# Charge scaling and the virial theorem in the two-centre Coulomb problem

## Problem

One electron is bound by two point charges $Z_1$ and $Z_2$ held a distance $R$ apart. Its energy is $E(Z_1,Z_2,R)$.

- **(a)** Prove that $E(sZ_1,sZ_2,R/s)=s^2E(Z_1,Z_2,R)$ for every $s>0$.
- **(b)** Show that $E$ is differentiable, and find its derivatives with respect to the charges.
- **(c)** Express the mean kinetic and potential energies through $E$ and $dE/dR$.
- **(d)** Rewrite the result for the total curve $U=E+Z_1Z_2/R$ and discuss its stationary points.
- **(e)** For equal charges, set up a finite-basis calculation that obeys the same relations.
- **(f)** Apply the results to $\mathrm{H}_2^+$ at $R=$ 2 $a_0$, where $U=$ −0.6026 $E_\mathrm{h}$.

## Premises and conventions

**P1. Model and units.** The electron obeys the non-relativistic Schrödinger equation without spin-dependent terms. Lengths are measured in the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(m_ee^2)$, energies in the hartree $E_\mathrm{h}=\hbar^2/(m_ea_0^2)$, and charges in $e$. The nuclei are point charges $Z_1>0$ and $Z_2\ge0$, treated as real parameters. They are fixed at $\mathbf R_1=-\tfrac12R\,\hat{\mathbf z}$ and $\mathbf R_2=+\tfrac12R\,\hat{\mathbf z}$, with $R>0$. Writing $r_i=|\mathbf r-\mathbf R_i|$, the electronic Hamiltonian is

$$H(Z_1,Z_2,R)=T+V,\qquad T=-\tfrac12\nabla^2,\qquad V=-\frac{Z_1}{r_1}-\frac{Z_2}{r_2}.\tag{1}$$

**P2. Energies.** The electronic energy $E$ is an eigenvalue of $H$ and contains no nuclear repulsion. The total curve and the total potential energy are

$$U=E+\frac{Z_1Z_2}{R},\qquad V_\mathrm{tot}=V+\frac{Z_1Z_2}{R}.\tag{2}$$

A prime on an energy denotes the derivative with respect to $R$ at fixed charges.

**P3. Domain.** Wave functions lie in the domain $\mathcal D$ of $T$: they are square-integrable together with their first and second derivatives. The norm is $\|\chi\|=\langle\chi|\chi\rangle^{1/2}$.

**P4. State.** Since $H$ commutes with the angular momentum $L_z$, we work in a subspace with a fixed eigenvalue of $L_z$ and count the bound levels in it from below. The level considered is isolated and non-degenerate in this subspace. Its eigenfunction $\psi$ is normalised, and $\langle A\rangle=\langle\psi|A\psi\rangle$. Taking the scalar product of $H\psi=E\psi$ with $\psi$ gives

$$E=\langle T\rangle+\langle V\rangle.\tag{3}$$

## (a) Charge scaling

**Step 1. Define a unitary dilation.** For $s>0$ let

$$(D_s\chi)(\mathbf r)=s^{3/2}\chi(s\mathbf r).$$

The substitution $\mathbf q=s\mathbf r$, with $d^3q=s^3d^3r$, gives

$$\|D_s\chi\|^2=\int s^3|\chi(s\mathbf r)|^2\,d^3r=\int|\chi(\mathbf q)|^2\,d^3q=\|\chi\|^2 .$$

The operator $D_s$ preserves the norm and has the inverse $D_{1/s}$, so it is unitary. It multiplies derivatives by constant factors and therefore maps $\mathcal D$ onto itself. It leaves the azimuthal angle unchanged and therefore preserves the subspace chosen in P4.

**Step 2. Transform the kinetic energy.** By the chain rule, each derivative of $\chi(s\mathbf r)$ brings out one factor $s$. The Laplacian contains two derivatives, so $\nabla^2[\chi(s\mathbf r)]=s^2(\nabla^2\chi)(s\mathbf r)$, or

$$T\,D_s=s^2D_s\,T.\tag{4}$$

**Step 3. Transform the potential energy.** When the distance is $R/s$, the nuclei stand at $\mathbf R_i/s$. If the charges are also changed to $sZ_i$, each Coulomb term becomes

$$\frac{sZ_i}{|\mathbf r-\mathbf R_i/s|}=s^2\,\frac{Z_i}{|s\mathbf r-\mathbf R_i|}.$$

One factor $s$ comes from the charge and the other from the inverse distance. The right side is $s^2$ times the original term evaluated at the point $s\mathbf r$. Multiplying by $s^{3/2}\chi(s\mathbf r)$ and summing over both nuclei gives

$$V(sZ_1,sZ_2,R/s)\,D_s=s^2D_s\,V(Z_1,Z_2,R).\tag{5}$$

**Step 4. Compare the spectra.** Equations (4) and (5) carry the same factor, so their sum is

$$H(sZ_1,sZ_2,R/s)\,D_s=s^2D_s\,H(Z_1,Z_2,R).\tag{6}$$

Applied to $\psi$, this reads $H(sZ_1,sZ_2,R/s)\,D_s\psi=s^2E\,D_s\psi$. Thus $D_s\psi$ is a normalised eigenfunction of the scaled problem with eigenvalue $s^2E$. The same argument with $1/s$ leads back, so the correspondence between eigenfunctions is one to one. Multiplication by $s^2>0$ preserves the order, the multiplicity and the isolation of the levels. For each level it follows that

$$\boxed{E(sZ_1,sZ_2,R/s)=s^2E(Z_1,Z_2,R).}\tag{7}$$

By (4), (5) and the unitarity of $D_s$, the mean values $\langle T\rangle$ and $\langle V\rangle$ are each multiplied by $s^2$ as well.

**Step 5. Remove one parameter.** The choice $s=R$ in (7) brings the nuclei to unit distance:

$$E(Z_1,Z_2,R)=\frac{\epsilon(Z_1R,Z_2R)}{R^2},\qquad \epsilon(g_1,g_2)\equiv E(g_1,g_2,1).\tag{8}$$

The dependence on three parameters is thereby fixed by a function of two. For equal charges $Z$, the choice $s=1/Z$ gives $E(Z,Z,R)=Z^2E(1,1,ZR)$, so a single curve determines the corresponding level for all symmetric pairs.

## (b) Differentiability and the charge derivatives

**Step 6. Bound the Coulomb terms by the kinetic term.** Hardy's inequality in three dimensions, $\|\chi/r_i\|\le2\|\nabla\chi\|$, holds about either nucleus for every $\chi$ in $\mathcal D$. Integration by parts and the Cauchy–Schwarz inequality give

$$\|\nabla\chi\|^2=2\langle\chi|T\chi\rangle\le2\|\chi\|\,\|T\chi\|.$$

Combine the two and use $2\sqrt{xy}\le x+y$ with $x=b\|T\chi\|$ and $y=2\|\chi\|/b$. For every $b>0$,

$$\|\chi/r_i\|\le2\sqrt{2\|\chi\|\,\|T\chi\|}\le b\,\|T\chi\|+\frac2b\,\|\chi\|.\tag{9}$$

Hence $\chi/r_i$ is square-integrable, and $V$ is bounded relative to $T$ with a relative bound that can be made smaller than one. By the Kato–Rellich theorem, $H$ is self-adjoint on the same domain $\mathcal D$ for all real charges and all $R$.

**Step 7. Establish differentiability.** At fixed distance, $H$ depends linearly on the charges through operators that satisfy (9). By the theorem of analytic perturbation theory for such families, an isolated non-degenerate eigenvalue is locally analytic in the charges, and its normalised eigenfunction can be chosen to vary continuously in norm. Premise P4 supplies the condition on the eigenvalue, and Step 4 carries it over to unit distance. The function $\epsilon(g_1,g_2)$ is therefore analytic near $(Z_1R,Z_2R)$. Equation (8) then shows that $E$ is differentiable in $R$ as well as in the charges.

**Step 8. Differentiate with respect to a charge.** Change $Z_1$ to $Z_1+t$ at fixed $Z_2$ and $R$. The Hamiltonian becomes $H_t=H-t/r_1$, with eigenvalue $E_t$ and eigenfunction $\psi_t$. Evaluate $\langle\psi|H_t\psi_t\rangle$ once with the eigenvalue equation of $H_t$, and once by letting the self-adjoint $H$ act to the left:

$$E_t\langle\psi|\psi_t\rangle=E\langle\psi|\psi_t\rangle-t\,\langle\psi/r_1|\psi_t\rangle .$$

Rearranging gives

$$\frac{E_t-E}{t}\,\langle\psi|\psi_t\rangle=-\langle\psi/r_1|\psi_t\rangle .$$

As $t\to0$, $\psi_t$ tends to $\psi$ in norm by Step 7. Both scalar products converge, because $\psi$ and $\psi/r_1$ are square-integrable. The same argument applies to $Z_2$, and the result is the Hellmann–Feynman relation

$$\frac{\partial E}{\partial Z_i}=-\left\langle\frac1{r_i}\right\rangle,\qquad i=1,2.\tag{10}$$

Multiply by $Z_i$, add the two equations and compare with (1):

$$Z_1\frac{\partial E}{\partial Z_1}+Z_2\frac{\partial E}{\partial Z_2}=\langle V\rangle.\tag{11}$$

## (c) The virial theorem at fixed distance

**Step 9. Differentiate the scaling law.** Equation (7) is an identity in $s$, and Step 7 allows it to be differentiated. At $s=1$ the three arguments $sZ_1$, $sZ_2$ and $R/s$ have the derivatives $Z_1$, $Z_2$ and $-R$, while $s^2$ has the derivative $2$. The chain rule gives

$$Z_1\frac{\partial E}{\partial Z_1}+Z_2\frac{\partial E}{\partial Z_2}-R\frac{\partial E}{\partial R}=2E.\tag{12}$$

**Step 10. Eliminate the charge derivatives.** By (11), the first two terms of (12) add up to $\langle V\rangle$, so $\langle V\rangle-RE'=2E$. Equation (3) then supplies $\langle T\rangle=E-\langle V\rangle$. Therefore

$$\boxed{\langle T\rangle=-E-R\frac{dE}{dR},\qquad\langle V\rangle=2E+R\frac{dE}{dR}.}\tag{13}$$

Adding twice the first relation to the second eliminates $E$:

$$2\langle T\rangle+\langle V\rangle=-R\frac{dE}{dR}.\tag{14}$$

These relations hold under P1–P4 at each distance $R$; no equilibrium of the nuclei was assumed. The first can be written $\langle T\rangle=-(RE)'$. Since $\langle T\rangle=\tfrac12\|\nabla\psi\|^2$ is positive for a normalised function, the product $RE$ decreases strictly with $R$.

**Step 11. Check the one-centre case.** For $Z_2=0$, a change of $R$ merely translates the remaining nucleus, so $E'=0$. Equation (13) reduces to $\langle T\rangle=-E$ and $\langle V\rangle=2E$. The hydrogen-like ground state $\psi=(Z_1^3/\pi)^{1/2}e^{-Z_1r_1}$ has the energy $E_\mathrm{at}=-Z_1^2/2$. Direct integration gives

$$T_\mathrm{at}=2Z_1^5\int_0^\infty r^2e^{-2Z_1r}\,dr=\frac{Z_1^2}{2},\qquad V_\mathrm{at}=-4Z_1^4\int_0^\infty r\,e^{-2Z_1r}\,dr=-Z_1^2,\tag{15}$$

which are $-E_\mathrm{at}$ and $2E_\mathrm{at}$, as required.

## (d) The total curve

**Step 12. Add the nuclear repulsion.** From (2), $U'=E'-Z_1Z_2/R^2$. The repulsion therefore cancels in the combination

$$U+RU'=E+\frac{Z_1Z_2}{R}+RE'-\frac{Z_1Z_2}{R}=E+RE'.$$

In the combination $2U+RU'=2E+RE'+Z_1Z_2/R$ it survives once, which is the term that turns $V$ into $V_\mathrm{tot}$. Inserting both identities in (13) gives

$$\langle T\rangle=-U-R\frac{dU}{dR},\qquad\langle V_\mathrm{tot}\rangle=2U+R\frac{dU}{dR}.\tag{16}$$

**Step 13. Specialise to a stationary point.** Let $U'(R_*)=0$. Then

$$\boxed{\langle T\rangle=-U,\qquad\langle V_\mathrm{tot}\rangle=2U\qquad\text{at }R=R_*.}\tag{17}$$

The second derivative was not used, so (17) holds at maxima as well as at minima. Conversely, $\langle T\rangle=-U$ implies $RU'=0$ by (16), and hence $U'=0$ because $R>0$. Since $\langle T\rangle>0$, the total energy is negative at every stationary point.

Define the binding energy relative to the atom of Step 11 and a distant bare nucleus as $\Delta=E_\mathrm{at}-U(R_*)$. Subtracting (15) from (17) gives

$$\langle T\rangle-T_\mathrm{at}=\Delta,\qquad\langle V_\mathrm{tot}\rangle-V_\mathrm{at}=-2\Delta.\tag{18}$$

For $\Delta>0$, the kinetic energy at the stationary point exceeds that of the atom by the binding energy, and the total potential energy lies lower by twice that amount.

**Step 14. Scale the total curve.** Under the transformation of part (a), the repulsion becomes $(sZ_1)(sZ_2)/(R/s)=s^3Z_1Z_2/R$, whereas $E$ acquires the factor $s^2$. Denote values at the charges $sZ_i$ and the distance $R/s$ by a subscript $s$. Then

$$U_s=s^2U+s^2(s-1)\frac{Z_1Z_2}{R}.\tag{19}$$

Differentiating (7) with respect to $R$ gives $E_s'/s=s^2E'$, where $E_s'$ is the slope with respect to the scaled distance. The slope of the scaled repulsion is $-s^4Z_1Z_2/R^2$. Adding the two slopes and using $E'=U'+Z_1Z_2/R^2$ gives

$$U_s'=s^3\left[U'-(s-1)\frac{Z_1Z_2}{R^2}\right].\tag{20}$$

For $Z_1Z_2>0$ and $s\ne1$, the image of a stationary point is therefore not stationary.

## (e) A finite basis that obeys the same relations

**Step 15. Introduce prolate spheroidal coordinates.** Take $Z_1=Z_2=Z$ and states independent of the azimuth $\varphi$. Define $\xi=(r_1+r_2)/R\ge1$ and $\eta=(r_1-r_2)/R$, with $-1\le\eta\le1$. The axial coordinate is $\tfrac12R\xi\eta$, and the distance from the axis is $\tfrac12R\sqrt{(\xi^2-1)(1-\eta^2)}$. These coordinates are orthogonal, with

$$d^3r=\frac{R^3}{8}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi,\qquad\frac1{r_1}+\frac1{r_2}=\frac4R\,\frac{\xi}{\xi^2-\eta^2},$$

$$|\nabla\chi|^2=\frac{4}{R^2}\,\frac{(\xi^2-1)(\partial_\xi\chi)^2+(1-\eta^2)(\partial_\eta\chi)^2}{\xi^2-\eta^2}$$

for real $\chi$. Choose real, linearly independent functions $f_a(\xi,\eta)$ that contain no further dependence on $R$, and form the trial function $\chi=(\pi R^3/4)^{-1/2}\sum_ac_af_a$. Its prefactor cancels the factor $2\pi R^3/8$ from the volume element and the azimuthal integration. In terms of the coefficient vector $c$,

$$\|\chi\|^2=c^{\mathsf T}Sc,\qquad\langle T\rangle=\frac{c^{\mathsf T}Kc}{R^2},\qquad\langle V\rangle=\frac{Z\,c^{\mathsf T}Wc}{R},\tag{21}$$

where the mean values now refer to $\chi$ with $c^{\mathsf T}Sc=1$. The three matrices are independent of $R$ and $Z$:

$$S_{ab}=\iint(\xi^2-\eta^2)f_af_b\,d\xi\,d\eta,\qquad W_{ab}=-4\iint\xi\,f_af_b\,d\xi\,d\eta,$$

$$K_{ab}=2\iint\left[(\xi^2-1)\,\partial_\xi f_a\,\partial_\xi f_b+(1-\eta^2)\,\partial_\eta f_a\,\partial_\eta f_b\right]d\xi\,d\eta .$$

**Step 16. Derive the relations for the finite problem.** Making the energy stationary at fixed norm gives

$$\left(\frac{K}{R^2}+\frac{ZW}{R}\right)c=\tilde E\,Sc.\tag{22}$$

By the Rayleigh–Ritz principle, the lowest root $\tilde E$ is an upper bound to the ground-state energy. Replacing $Z$ by $sZ$ and $R$ by $R/s$ multiplies the matrix on the left by $s^2$, so $\tilde E$ obeys (7).

Let the lowest root be non-degenerate, and differentiate $\tilde E=c^{\mathsf T}(K/R^2+ZW/R)c$ with respect to $R$. By (22), the terms containing $dc/dR$ add up to $\tilde E\,d(c^{\mathsf T}Sc)/dR$, which vanishes because the norm is fixed. What remains is

$$R\tilde E'=-\frac{2\,c^{\mathsf T}Kc}{R^2}-\frac{Z\,c^{\mathsf T}Wc}{R}=-2\langle T\rangle-\langle V\rangle .$$

This is (14). Together with $\tilde E=\langle T\rangle+\langle V\rangle$ it yields (13), and hence (16)–(20), for $\tilde E$ and $\tilde U=\tilde E+Z^2/R$.

**Step 17. Evaluate the matrices.** Put $u=\xi-1$ and choose $f_{mn}=u^me^{-pu}\eta^{2n}$ with a fixed exponent $p>0$. The required integrals are

$$A_k=\int_0^\infty u^ke^{-2pu}\,du=\frac{k!}{(2p)^{k+1}},\qquad B_k=\int_{-1}^1\eta^{2k}\,d\eta=\frac{2}{2k+1}.$$

For the pair $a=(m,n)$ and $b=(k,l)$, write $M=m+k$ and $N=n+l$. Substituting $\xi=u+1$ gives

$$S_{ab}=(A_{M+2}+2A_{M+1}+A_M)B_N-A_MB_{N+1},\qquad W_{ab}=-4(A_{M+1}+A_M)B_N .$$

The radial factor has the derivative $(mu^{m-1}-pu^m)e^{-pu}$, and $\xi^2-1=u^2+2u$. Multiplying out gives

$$K_{ab}=2\left[C_{mk}B_N+4nl\,A_M(B_{N-1}-B_N)\right],$$

$$C_{mk}=mk\,(A_M+2A_{M-1})-pM\,(A_{M+1}+2A_M)+p^2(A_{M+2}+2A_{M+1}).$$

A term whose prefactor $mk$ or $nl$ vanishes is omitted.

## (f) Numerical illustration: the hydrogen molecular ion

**The given energy.** For $\mathrm{H}_2^+$, $Z=1$. At $R=$ 2 $a_0$ the nuclear repulsion is 0.5000 $E_\mathrm{h}$, so the given $U=$ −0.6026 $E_\mathrm{h}$ corresponds to $E=$ -1.1026 $E_\mathrm{h}$. By (13), dividing this energy into kinetic and potential parts also requires the slope of the curve.

**The slope.** Use the 15 functions with $m=0,\dots,4$ and $n=0,1,2$, with the assumed exponent $p=$ 1.5. All values that follow belong to this finite-basis model. The lowest root of (22) is non-degenerate and equals $\tilde E=$ -1.10263 $E_\mathrm{h}$. Thus $\tilde U=$ -0.60263 $E_\mathrm{h}$, which reproduces the given value to its four decimals.

Evaluate the slope by the central difference $[\tilde E(R+\delta)-\tilde E(R-\delta)]/(2\delta)$, with an assumed step $\delta=$ 0.001 $a_0$. The result is $\tilde E'=$ 0.25029 $E_\mathrm{h}/a_0$. Subtracting $Z^2/R^2$ leaves $\tilde U'=$ 0.00029 $E_\mathrm{h}/a_0$.

**The mean energies.** The table compares the values obtained from the energy curve through (13) and (16) with those obtained from the eigenvector through (21).

| Quantity | From energy and slope ($E_\mathrm{h}$) | From the eigenvector ($E_\mathrm{h}$) |
|---|---|---|
| $\langle T\rangle$ | 0.60206 | 0.60206 |
| $\langle V\rangle$ | -1.70469 | -1.70469 |
| $\langle V_\mathrm{tot}\rangle$ | -1.20469 | -1.20469 |

The two columns agree within one part in a million. Because $\tilde U'$ is positive, this distance is not a stationary point, and by (16) $\langle T\rangle$ lies below $-\tilde U$ by $R\tilde U'=$ 0.00058 $E_\mathrm{h}$.

**The stationary point.** Apply Newton's iteration $R\to R-\tilde U'/\tilde U''$, where $\tilde U''=\tilde E''+2Z^2/R^3$ and $\tilde E''$ is evaluated as $[\tilde E(R+\delta)-2\tilde E(R)+\tilde E(R-\delta)]/\delta^2$. Two iterations locate a minimum at $R_*=$ 1.9972 $a_0$, with $\tilde U=$ -0.60263 $E_\mathrm{h}$. The eigenvector there gives $\langle T\rangle=$ 0.60263 $E_\mathrm{h}$ and $\langle V_\mathrm{tot}\rangle=$ -1.20527 $E_\mathrm{h}$, which are $-\tilde U$ and $2\tilde U$, as (17) requires.

The binding energy relative to a hydrogen atom and a proton is $\Delta=$ 0.10263 $E_\mathrm{h}$. In agreement with (18), the kinetic energy is higher than in the atom by 0.10263 $E_\mathrm{h}$, and the total potential energy is lower by 0.20527 $E_\mathrm{h}$.

The plot below shows $\langle T\rangle-T_\mathrm{at}$ and $\langle V_\mathrm{tot}\rangle-V_\mathrm{at}$, obtained from the eigenvector, and their sum $\tilde U-E_\mathrm{at}$ as functions of $R$, with $Z=$ 1 and $p=$ 1.5 held fixed. At the minimum $R_*$ the three curves take the values $\Delta$, $-2\Delta$ and $-\Delta$. This division holds only at the stationary point: at the larger distances shown, the term $-R\tilde U'$ in (16) brings the kinetic energy below its atomic value.

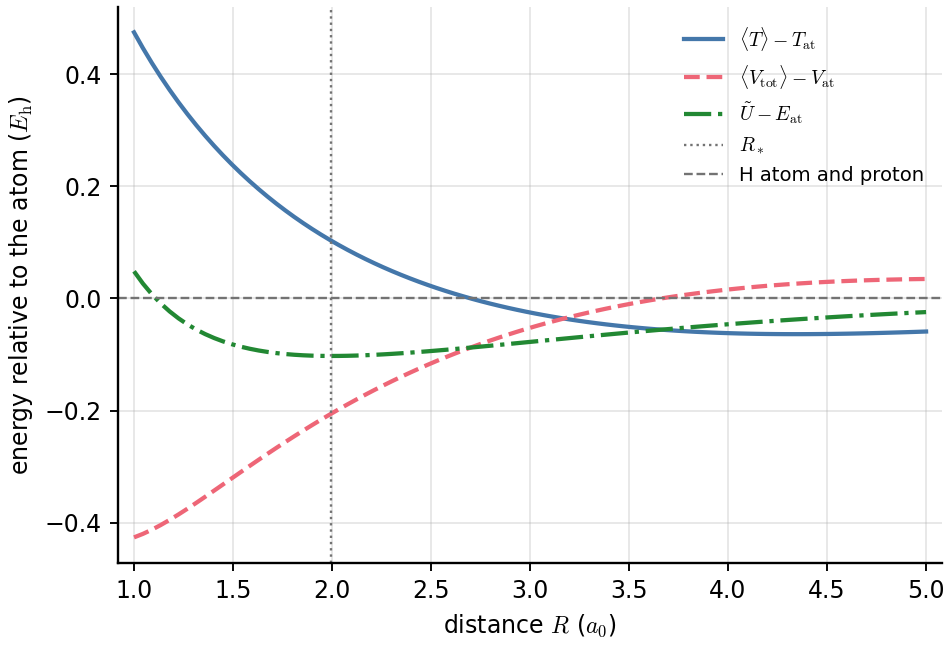

**The scaled image.** With $s=$ 3, the state at $R=$ 2 $a_0$ maps onto that of two charges $Z=$ 3 at the distance 0.6667 $a_0$. Equation (7) gives the electronic energy -9.9237 $E_\mathrm{h}$, and the kinetic energy scales to 5.4185 $E_\mathrm{h}$. Equations (19) and (20) give $\tilde U_s=$ 3.5763 $E_\mathrm{h}$ and $\tilde U_s'=$ -13.4922 $E_\mathrm{h}/a_0$, so the scaled nuclei repel each other at this distance. Inserting these two values in (16) gives $-\tilde U_s-(R/s)\tilde U_s'=$ 5.4185 $E_\mathrm{h}$, equal to the scaled kinetic energy.